\section{Cubic box: splitting of the first excited triplet}

\subsection{The level and the two perturbations}

A particle of mass $m$ moves in the cube $0<x,y,z<a$, and its wave function vanishes on the walls. The unperturbed Hamiltonian is
\begin{equation}
H_0=T_x+T_y+T_z,\qquad T_x=-\frac{\hbar^2}{2m}\frac{\partial^2}{\partial x^2},
\label{eq:H0}
\end{equation}
with $T_y$ and $T_z$ defined in the same way. The normalised one-dimensional functions are
\begin{equation}
\varphi_n(x)=\sqrt{\frac{2}{a}}\,\sin\frac{n\pi x}{a},\qquad n=1,2,3,\dots
\label{eq:phi}
\end{equation}
The product $\varphi_{n_x}(x)\varphi_{n_y}(y)\varphi_{n_z}(z)$ is written $|n_xn_yn_z\rangle$. It is an eigenfunction of $H_0$ with energy
\begin{equation}
E_{n_xn_yn_z}=\mathcal{E}\,(n_x^2+n_y^2+n_z^2),\qquad \mathcal{E}=\frac{\pi^2\hbar^2}{2ma^2}.
\label{eq:E0}
\end{equation}
The lowest sum of squares is 3. Raising one quantum number to 2 gives 6, and raising two of them to 2 gives 9. Raising one to 3 gives 11. The first excited level therefore has energy $6\mathcal{E}$ and is spanned by the three states
\begin{equation}
|211\rangle,\qquad |121\rangle,\qquad |112\rangle .
\label{eq:basis}
\end{equation}
Its distance to each neighbouring level is $3\mathcal{E}$.

Two perturbations are considered. The first is the potential energy
\begin{equation}
V=\lambda xy,
\label{eq:V}
\end{equation}
where $\lambda$ is a real constant with the dimension of energy per area. The second is a stretch of the edge along $x$ from $a$ to $a+\delta a$, with the wall at $x=0$ held fixed. Energies are sought to first order in $\lambda$ and $\delta a$.

\subsection{Bringing the stretched box back to the cube}

The stretch changes the region in which the particle moves, so it must first be turned into an operator on the original cube. Let $s=1+\delta a/a$ and write the wave function in the stretched box as
\begin{equation}
\psi(x,y,z)=s^{-1/2}\,\psi'(x',y,z),\qquad x'=x/s .
\label{eq:dil}
\end{equation}
The coordinate $x'$ runs from 0 to $a$. Because $dx=s\,dx'$, the factor $s^{-1/2}$ preserves the norm, and the map is unitary. Each derivative with respect to $x$ becomes $s^{-1}\partial/\partial x'$, and the potential becomes $\lambda s x'y$. After the prime is dropped, the Hamiltonian on the cube reads
\begin{equation}
H=s^{-2}T_x+T_y+T_z+\lambda s\,xy .
\label{eq:Hs}
\end{equation}
Now set $\lambda=g\lambda_1$ and $\delta a=g\,\delta_1$ with fixed $\lambda_1$ and $\delta_1$, so that one real parameter $g$ measures both perturbations. Since $s^{-2}=1-2\,\delta a/a+O(g^2)$ and $\lambda s=\lambda+O(g^2)$,
\begin{equation}
H=H_0+W+O(g^2),\qquad W=\lambda xy-\frac{2\,\delta a}{a}\,T_x .
\label{eq:W}
\end{equation}

\subsection{The first-order eigenvalue problem}

The operators $T_x,T_y,T_z$ are non-negative and diagonal in the same product basis, so $\|T_x\psi\|\le\|H_0\psi\|$. The function $xy$ is bounded by $a^2$ on the cube. Hence $H$ is, for small $g$, an analytic family of self-adjoint operators with a common domain. The Rellich--Kato theorem then applies to the isolated triplet: it continues into three branches whose energies and orthonormal eigenvectors can be chosen analytic in $g$. On one branch,
\begin{equation}
E=6\mathcal{E}+g\,e_1+O(g^2),\qquad \psi=\psi_0+g\,\psi_1+O(g^2),
\label{eq:series}
\end{equation}
where $\psi_0=\sum_j c_j|j\rangle$ lies in the span of the states \eqref{eq:basis}. With $W=gW_1$, the terms of first order in $H\psi=E\psi$ are
\begin{equation}
(H_0-6\mathcal{E})\psi_1+W_1\psi_0=e_1\psi_0 .
\label{eq:first}
\end{equation}
Take the inner product with a state $|i\rangle$ of the triplet. The first term vanishes, because $H_0$ is self-adjoint and $(H_0-6\mathcal{E})|i\rangle=0$. Multiplication by $g$ leaves
\begin{equation}
\sum_j\langle i|W|j\rangle\,c_j=\Delta\,c_i,\qquad \Delta=g\,e_1 .
\label{eq:secular}
\end{equation}
The first-order shifts $\Delta$ are thus the eigenvalues of the $3\times3$ matrix of $W$ within the level. Its eigenvectors are the good states, that is, the states from which the perturbed branches start. An eigenvector that belongs to a simple eigenvalue is fixed up to a phase.

\subsection{Matrix elements of the coordinate}

Let $x_{nm}=\langle\varphi_n|x|\varphi_m\rangle$ and $u=x/a$. The identity $2\sin\alpha\sin\beta=\cos(\alpha-\beta)-\cos(\alpha+\beta)$ gives
\begin{equation}
x_{nm}=a\int_0^1u\,\bigl[\cos(n-m)\pi u-\cos(n+m)\pi u\bigr]\,du .
\label{eq:xint}
\end{equation}
For a non-zero integer $k$, integration by parts yields
\begin{equation}
\int_0^1u\cos k\pi u\,du=\frac{(-1)^k-1}{k^2\pi^2},
\label{eq:ucos}
\end{equation}
and for $k=0$ the integral equals $1/2$. When $n=m$, the second cosine has the even index $2n$ and contributes nothing, so
\begin{equation}
x_{nn}=\frac a2 .
\label{eq:xnn}
\end{equation}
When $n\neq m$, the integers $n-m$ and $n+m$ have the same parity, and
\begin{equation}
x_{nm}=\frac{a}{\pi^2}\bigl[(-1)^{n-m}-1\bigr]\left[\frac{1}{(n-m)^2}-\frac{1}{(n+m)^2}\right].
\label{eq:xnm}
\end{equation}
The element needed for the triplet is
\begin{equation}
x_{21}=-\frac{2a}{\pi^2}\left(1-\frac19\right)=-\frac{16\,a}{9\pi^2}.
\label{eq:x21}
\end{equation}

\subsection{Splitting by the potential}

Let $\delta a=0$. The elements of $V$ factorise into one integral for each coordinate:
\begin{equation}
\langle n_xn_yn_z|V|m_xm_ym_z\rangle=\lambda\,x_{n_xm_x}\,x_{n_ym_y}\,\delta_{n_zm_z}.
\label{eq:factor}
\end{equation}
By \eqref{eq:xnn}, each of the three diagonal elements equals $\lambda a^2/4$. The elements that connect $|112\rangle$ with the other two states vanish, because $n_z$ differs. The remaining element is
\begin{equation}
\langle211|V|121\rangle=\lambda\,x_{21}x_{12}=\lambda a^2\beta,
\qquad
\beta=\left(\frac{16}{9\pi^2}\right)^2=\frac{256}{81\,\pi^4}.
\label{eq:beta}
\end{equation}
The two negative factors give a positive product, and numerically $\beta=0.0324$. In the order of \eqref{eq:basis} the matrix is
\begin{equation}
V=\lambda a^2\begin{pmatrix}\frac14&\beta&0\\ \beta&\frac14&0\\ 0&0&\frac14\end{pmatrix}.
\label{eq:Vmat}
\end{equation}
The upper block has equal diagonal elements, so its eigenvectors are the sum and the difference of the basis states. The first-order shifts and the good states are
\begin{align}
\Delta_0&=\frac{\lambda a^2}{4}, & \psi_0&=|112\rangle,\label{eq:s0}\\
\Delta_\pm&=\lambda a^2\left(\frac14\pm\frac{256}{81\,\pi^4}\right), & \psi_\pm&=\frac{|211\rangle\pm|121\rangle}{\sqrt2}.\label{eq:spm}
\end{align}
For $\lambda\neq0$ the three shifts differ, and the degeneracy is fully lifted in first order.

The sign of the splitting can be read from the shapes of the good states. With $X=\pi x/a$ and $Y=\pi y/a$, the identity $\sin2X=2\sin X\cos X$ gives
\begin{equation}
\psi_\pm\propto\sin X\,\sin Y\,(\cos X\pm\cos Y)\,\sin\frac{\pi z}{a}.
\label{eq:shape}
\end{equation}
The state $\psi_+$ has its nodal plane at $x+y=a$, and $\psi_-$ has its nodal plane at $x=y$. In both states $\langle x\rangle=\langle y\rangle=a/2$, because the cross terms contain the overlap of $\varphi_1$ with $\varphi_2$. Therefore
\begin{equation}
\langle xy\rangle_\pm-\langle x\rangle_\pm\langle y\rangle_\pm=\pm\beta a^2 .
\label{eq:cov}
\end{equation}
The coordinates are positively correlated in $\psi_+$ and negatively correlated in $\psi_-$. A potential $\lambda xy$ with $\lambda>0$ consequently puts $\psi_+$ above $\psi_-$.

\subsection{Splitting by the stretch}

Let $\lambda=0$ and $\delta a\neq0$. The operator $T_x$ is diagonal in the product basis with eigenvalue $n_x^2\mathcal{E}$. From \eqref{eq:W} the shifts are
\begin{equation}
\Delta=-n_x^2\,\varepsilon,\qquad \varepsilon=\frac{2\,\delta a}{a}\,\mathcal{E}=\frac{\pi^2\hbar^2\,\delta a}{ma^3}.
\label{eq:eps}
\end{equation}
The state $|211\rangle$ moves by $-4\varepsilon$, while $|121\rangle$ and $|112\rangle$ both move by $-\varepsilon$. The triplet splits into a single level and a doublet, separated by
\begin{equation}
E_{121}-E_{211}=3\varepsilon=\frac{3\pi^2\hbar^2\,\delta a}{ma^3}.
\label{eq:stretch}
\end{equation}
For $\delta a>0$ the single level is the lower one. The same result follows from the energies of the stretched box. Their $x$ part is $\pi^2\hbar^2n_x^2/[2m(a+\delta a)^2]$, whose derivative with respect to $\delta a$ at $\delta a=0$ is $-\pi^2\hbar^2n_x^2/(ma^3)$.

The doublet survives beyond first order, since the stretched box still has equal edges along $y$ and $z$, and its energies are unchanged when $n_y$ and $n_z$ are exchanged. Any orthonormal pair in the span of $|121\rangle$ and $|112\rangle$ is a good basis for it. The state $|211\rangle$, in contrast, is fixed up to a phase.

\subsection{Both perturbations together}

The potential selects the states $\psi_\pm$, and the stretch selects $|211\rangle$. When both act, the matrix of $W$ decides between them. With $w=\lambda a^2\beta$ it is
\begin{equation}
W=\frac{\lambda a^2}{4}\,\mathbf{1}+\begin{pmatrix}-4\varepsilon&w&0\\ w&-\varepsilon&0\\ 0&0&-\varepsilon\end{pmatrix}.
\label{eq:Wmat}
\end{equation}
The state $|112\rangle$ remains separate, with shift $\lambda a^2/4-\varepsilon$. The upper block of the second matrix has trace $-5\varepsilon$ and determinant $4\varepsilon^2-w^2$. Solving its quadratic characteristic equation gives
\begin{equation}
\Delta_{\pm}=\frac{\lambda a^2}{4}-\frac{5\varepsilon}{2}\pm\frac D2,\qquad D=\sqrt{(3\varepsilon)^2+(2w)^2}.
\label{eq:both}
\end{equation}
The two separate splittings, $3\varepsilon$ and $2w$, thus add in quadrature. For $\varepsilon>0$ and $w>0$, define $\theta$ by
\begin{equation}
\cos2\theta=\frac{3\varepsilon}{D},\qquad \sin2\theta=\frac{2w}{D},\qquad 0<\theta<\frac\pi4 .
\label{eq:theta}
\end{equation}
Apart from a multiple of the unit matrix, the block is then
\begin{equation}
\frac D2\begin{pmatrix}-\cos2\theta&\sin2\theta\\ \sin2\theta&\cos2\theta\end{pmatrix}.
\label{eq:block}
\end{equation}
Its eigenvectors for the upper and the lower sign in \eqref{eq:both} are
\begin{equation}
\sin\theta\,|211\rangle+\cos\theta\,|121\rangle,\qquad
\cos\theta\,|211\rangle-\sin\theta\,|121\rangle .
\label{eq:mix}
\end{equation}
For $\varepsilon\to0$ the angle tends to $\pi/4$, and the states become $\psi_\pm$. For $w\to0$ it tends to 0, and the states become $|121\rangle$ and $|211\rangle$.

\subsection{Illustration: a nearly square corral on a metal surface}

Consider a model of a rectangular corral of adatoms that confines a surface-state electron, as on Cu(111). The model has hard walls at the edges of the rectangle and an isotropic in-plane effective mass $m^*$. Motion normal to the surface is held in one normalised mode $\chi(z)$, and energies are counted from the energy of that mode. The potential $\lambda xy$ does not depend on $z$.

For the square corral the in-plane energies are $\mathcal{E}(n_x^2+n_y^2)$, with $m^*$ in place of $m$. The first excited level lies at $5\mathcal{E}$, between levels at $2\mathcal{E}$ and $8\mathcal{E}$, and is spanned by
\begin{equation}
\varphi_2(x)\varphi_1(y)\chi(z),\qquad \varphi_1(x)\varphi_2(y)\chi(z).
\label{eq:corral}
\end{equation}
In every matrix element the $z$ integral is $\langle\chi|\chi\rangle=1$, just as it was between $|211\rangle$ and $|121\rangle$. The matrix of $W$ is therefore the upper $2\times2$ block of \eqref{eq:Wmat}, and \eqref{eq:both} and \eqref{eq:mix} carry over. The state $|112\rangle$ has no counterpart, because the model contains a single normal mode.

Take an edge $a=8$ nm, a stretch $\delta a=0.1$ nm along $x$, an assumed effective mass $m^*=0.4\,m_e$ and an assumed potential coefficient $\lambda=0.2$ meV/nm$^2$. Then $\mathcal{E}=14.7$ meV, and the unperturbed level lies at $5\mathcal{E}=73.4$ meV. The contributions to the splitting are
\begin{align}
\text{potential alone:}\quad & 2w=0.831\ \text{meV},\label{eq:n1}\\
\text{stretch alone:}\quad & 3\varepsilon=1.10\ \text{meV},\label{eq:n2}\\
\text{both together:}\quad & D=1.38\ \text{meV}.\label{eq:n3}
\end{align}
The two states shift by $\Delta_+=2.97$ meV and $\Delta_-=1.59$ meV. In the upper state, the function $\varphi_1(x)\varphi_2(y)\chi(z)$ has the weight $\cos^2\theta=(1+3\varepsilon/D)/2=0.899$.

These first-order values can be compared with a diagonalisation of the in-plane part of \eqref{eq:Hs}. In the basis of products with $n_x,n_y\le6$, with coordinate elements from \eqref{eq:xnn} and \eqref{eq:xnm}, the second and third eigenvalues are separated by 1.37 meV. This agrees with $D$ to within 2 per cent.

How do the two corral levels pass from the states selected by the potential to those selected by the stretch? The figure shows the first-order shifts $\Delta_\pm$ against $\delta a$, with negative values for a shortened edge, at fixed $a=8$ nm, $m^*=0.4\,m_e$ and $\lambda=0.2$ meV/nm$^2$, together with the diagonal elements of $W$, which leave out the coupling $w$. The diagonal elements cross at $\delta a=0$, whereas the levels stay apart by at least $2w=0.831$ meV and approach the uncoupled lines on either side.

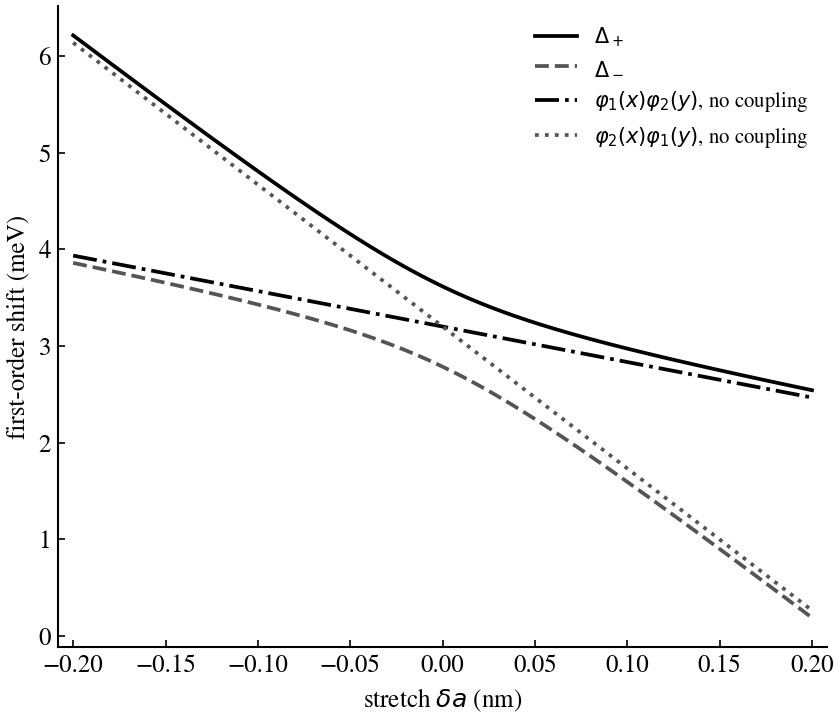

